# Donor density, film permittivity and flat-band voltage from turn-off voltages

## Problem

Three n-type oxide semiconductor films lie on identical gate oxides of thickness $t_i=$ 100 nm. They differ in film thickness $d$. The readings are made for this exercise and rounded as data are.

| $d$ (nm) | $V_\text{off}$ (V) |
|---|---|
| 30 | −1.27 |
| 60 | −2.91 |
| 90 | −4.71 |

- Standard error of each voltage: $\sigma_V=$ 0.01 V.
- Gate-oxide capacitance per area: $C_i=$ 3.45 × 10⁻⁴ F/m², standard error $\sigma_C=$ 3 × 10⁻⁶ F/m².
- All errors are independent; thicknesses are taken as exact.

Find the donor density $N$, the film permittivity $\varepsilon$ and the flat-band voltage $V_\text{FB}$, with standard errors.

## Model

Premises:

- $N$, $\varepsilon$ and $V_\text{FB}$ are the same in all films; donors are fully ionized.
- The depleted region holds no mobile carriers; no inversion layer forms.
- The oxide and its interfaces carry no charge. The back surface is isolated and neutral, with zero field.
- Source and drain are grounded. Potential $\phi$ is zero in neutral film; $q>0$ is the elementary charge.

Let $x$ run from the oxide interface ($x=0$) to the back surface ($x=d$). At full depletion,

$$\phi''=-\frac{qN}{\varepsilon},\quad \phi'(d)=\phi(d)=0\;\Rightarrow\;\phi(x)=-\frac{qN(d-x)^2}{2\varepsilon}.$$

The displacement at $x=0$ is $-\varepsilon\phi'(0)=-qNd$. It is continuous into the oxide, so the gate lies at $-qNd/C_i$ relative to the interface. Adding $\phi(0)$:

$$V_\text{off}=V_\text{FB}-\frac{qNd}{C_i}-\frac{qNd^2}{2\varepsilon}.$$

For a depletion width $w<d$, replace $d$ by $w$. The gate voltage falls steadily as $w$ grows, so neutral film remains until $V_\text{off}$ is reached.

## Inversion

Write $V_\text{off}=V_\text{FB}-ad-bd^2$, with $a=qN/C_i$ and $b=qN/(2\varepsilon)$. For $d=h,2h,3h$ and readings $V_1,V_2,V_3$, define

$$A=5V_1-8V_2+3V_3,\qquad B=2V_2-V_1-V_3.$$

Solving the three linear equations gives

$$V_\text{FB}=3V_1-3V_2+V_3,\quad a=\frac{A}{2h},\quad b=\frac{B}{2h^2}.$$

Hence

$$N=\frac{C_iA}{2qh},\qquad \varepsilon=\frac{qN}{2b}=\frac{C_ihA}{2B}.$$

## Errors

The coefficients of the readings give

$$\sigma_A^2=98\sigma_V^2,\quad \sigma_B^2=6\sigma_V^2,\quad \operatorname{cov}(A,B)=-24\sigma_V^2.$$

Therefore $\sigma(V_\text{FB})=\sqrt{19}\,\sigma_V$. To first order in the errors,

$$\left(\frac{\sigma_N}{N}\right)^2=\frac{98\sigma_V^2}{A^2}+\left(\frac{\sigma_C}{C_i}\right)^2,$$

$$\left(\frac{\sigma_\varepsilon}{\varepsilon}\right)^2=\sigma_V^2\left(\frac{98}{A^2}+\frac{6}{B^2}+\frac{48}{AB}\right)+\left(\frac{\sigma_C}{C_i}\right)^2.$$

The last voltage term is positive because $A$ and $B$ are anticorrelated and enter $\varepsilon$ as a ratio.

## Result

Here $A=$ 2.80 V and $B=$ 0.160 V.

| Parameter | Value | Standard error |
|---|---|---|
| $N$ (cm⁻³) | 1.00 × 10¹⁷ | 3.7 × 10¹⁵ |
| $\varepsilon/\varepsilon_0$ | 10.2 | 1.9 |
| $V_\text{FB}$ (V) | 0.21 | 0.04 |

More than half the variance of $\varepsilon$ comes from the term $6\sigma_V^2/B^2$: the curvature of $V_\text{off}(d)$ limits the permittivity.

The full relation for $V_\text{off}(d)$ is compared with the straight line left when the film term $qNd^2/(2\varepsilon)$ is dropped, both with $N$, $\varepsilon$ and $V_\text{FB}$ fixed at the tabulated values and $C_i=$ 3.45 × 10⁻⁴ F/m². The full curve passes through the three readings by construction, since three parameters were solved from them. Its gap from the line, which carries the information on $\varepsilon$, grows with thickness and reaches 0.72 V at $d=$ 90 nm.

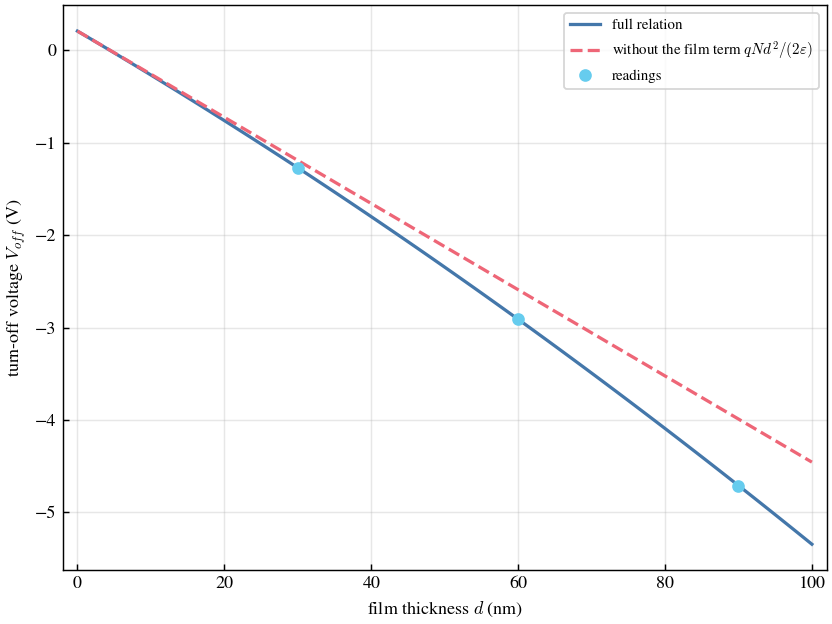

For the thinnest film, the inferred voltage drops have magnitudes 1.40 V across the oxide and 0.080 V across the film. Subtracting both from $V_\text{FB}$ returns $V_1$.